## Pressure on a copper via through a thin oxide liner

**Problem.** A long copper via of diameter 5 µm has a 200 nm silicon dioxide liner and lies in a wide silicon body. The stack is stress-free initially and is heated uniformly by 100 K. Find (a) the pressure on the copper, (b) the relief due to the liner, and (c) the liner stiffness that would halve the pressure.

| Compiled value | Copper | Silicon |
|---|---:|---:|
| Linear expansion at 293 K, ppm/K | 16.5 | 2.6 |
| $C_{11}$, GPa | 168.3 | 165.64 |
| $C_{12}$, GPa | 121.2 | 63.94 |
| $C_{44}$, GPa | 75.7 | 79.51 |

Sources: Kaye and Laby Online (NPL) for expansion; Blaschke for copper stiffness; Oses 2018 for silicon stiffness.

The model liner has assumed Young's modulus $E_l$ = 70 GPa and assumed Poisson ratio $\nu_l$ = 0.17. Its free expansion is assumed equal to silicon's.

**Premises.** All solids are linear elastic and isotropic, strains are small, interfaces are bonded, and the silicon extends radially to infinity. Properties stay constant during heating. Subtract silicon's free expansion from every displacement; the remaining axial strain is zero. Pressure $p=-\sigma_r$ is positive in compression.

### 1. Prepare the constants

For copper and silicon, use the Voigt averages

$$\kappa=\frac{C_{11}+2C_{12}}{3},\qquad G=\frac{C_{11}-C_{12}+3C_{44}}5,$$

$$E=\frac{9\kappa G}{3\kappa+G},\qquad \nu=\frac{3\kappa-2G}{2(3\kappa+G)}.$$

Copper (subscript $f$) has $E_f$ = 145 GPa and $\nu_f$ = 0.323. Silicon (subscript $m$) has $E_m$ = 166 GPa and $\nu_m$ = 0.218.

The misfit strain is $e=(\alpha_f-\alpha_m)\Delta T$ = 0.00139.

### 2. Copper and silicon

**Predict:** does the axial constraint raise or lower the copper's free radial expansion?

It raises it. Zero axial strain requires $\sigma_z=-2\nu_fp-E_fe$. Hooke's law then gives, at the copper radius $a$,

$$\frac{u(a)}a=(1+\nu_f)e-C_fp,\qquad C_f=\frac{(1+\nu_f)(1-2\nu_f)}{E_f}.$$

In silicon, the decaying solution is $u=B/r$. Its ratio of hoop strain to pressure is

$$\frac{u}{rp}=C_m=\frac{1+\nu_m}{E_m}.$$

### 3. Insert the liner

Define the liner's constrained moduli

$$M_l=\frac{E_l(1-\nu_l)}{(1+\nu_l)(1-2\nu_l)},\qquad \lambda_l=\frac{\nu_l}{1-\nu_l}M_l.$$

Hooke's law and radial equilibrium read

$$-p=M_lu'+\lambda_l\frac ur,\quad \sigma_\theta=\lambda_lu'+M_l\frac ur,\quad rp'=-(p+\sigma_\theta).$$

**Predict:** which single quantity can carry the silicon's response inward to the copper?

Use $S(r)=u/(rp)$. Differentiation gives

$$rS'=\frac{u'}p-S-S\frac{rp'}p=\frac{u'}p+S\frac{\sigma_\theta}p.$$

Inserting $u'/p=-(1+\lambda_lS)/M_l$ and $\sigma_\theta/p=M_lS-\lambda_l(1+\lambda_lS)/M_l$ yields

$$rS'=-\frac{(1+\lambda_lS)^2-(M_lS)^2}{M_l}.$$

At the outer liner surface, $S(a+t)=C_m$. To first order in $t/a$,

$$S(a)=C_m+\frac{t}{aM_l}\beta,\qquad \beta=(1+\lambda_lC_m)^2-(M_lC_m)^2.$$

Matching $u(a)/a=S(a)p$ to the copper gives

$$\boxed{p=\frac{(1+\nu_f)e}{C_f+C_m+\beta t/(aM_l)}}$$

**Predict:** what happens to the liner term if the liner has silicon's moduli?

It vanishes, because then $(M_l-\lambda_l)C_m=1$ and $\beta=0$. In the compliant limit $M_lC_m\to0$ at fixed $\nu_l<1/2$, $\beta\to1$: the liner becomes a radial series spring of compliance $t/(aM_l)$.

### 4. Put in the numbers

Here $a$ = 2.50 µm, $t/a$ = 0.0800, $M_l$ = 75.2 GPa and $\beta$ = 0.934. The compliances are:

- copper: $C_f$ = 0.00322 GPa⁻¹
- silicon: $C_m$ = 0.00735 GPa⁻¹
- liner: $\beta t/(aM_l)$ = 9.93 × 10⁻⁴ GPa⁻¹

**(a)** The numerator $(1+\nu_f)e$ is 0.00184. Dividing by the sum of compliances gives **$p$ = 159 MPa**.

**(b)** Removing the liner term gives $p_0$ = 174 MPa, so the model liner relieves **8.59 percent** of the pressure.

To check the thin-liner step, separate the equation for $S$ and keep all orders in $t/a$:

$$\ln\!\left(1+\frac ta\right)=\int_{C_m}^{S(a)}\frac{M_l\,dS}{(1+\lambda_lS)^2-(M_lS)^2}.$$

Using this $S(a)$ in $p=(1+\nu_f)e/[C_f+S(a)]$ gives 160 MPa.

### 5. Design for half the pressure

**Predict:** how large must the liner compliance be?

It must equal $C_f+C_m$. In the compliant limit,

$$\frac p{p_0}=\frac1{1+\dfrac{t/a}{M_l(C_f+C_m)}},$$

so halving requires $t/a=M_l(C_f+C_m)$.

**(c)** At the given thickness, **$M_l$ = 7.57 GPa**. Returning this value to the boxed formula, with $\nu_l$ unchanged, gives $p/p_0$ = 0.495, which checks the compliant-limit estimate.

Design for half the pressure (step 5): the plot shows $p/p_0$ against the liner modulus $M_l$, from the boxed formula and from its compliant limit, at fixed $t/a$ = 0.0800 and $\nu_l$ = 0.17. The two curves nearly coincide where they cross one half, and the model liner lies far to the stiff side of that crossing. For still stiffer liners the curves separate: the boxed formula rises above 1, while the compliant limit stays below it.

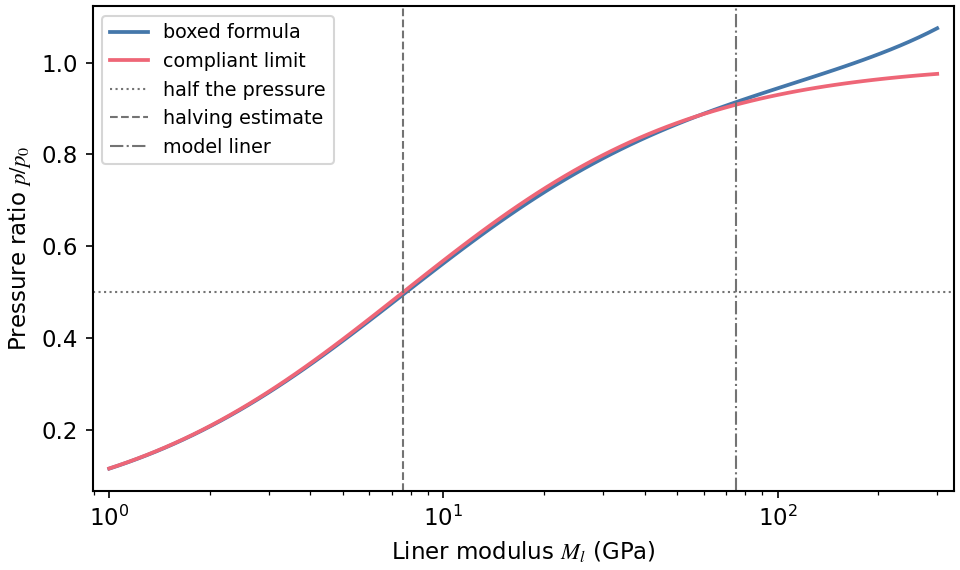

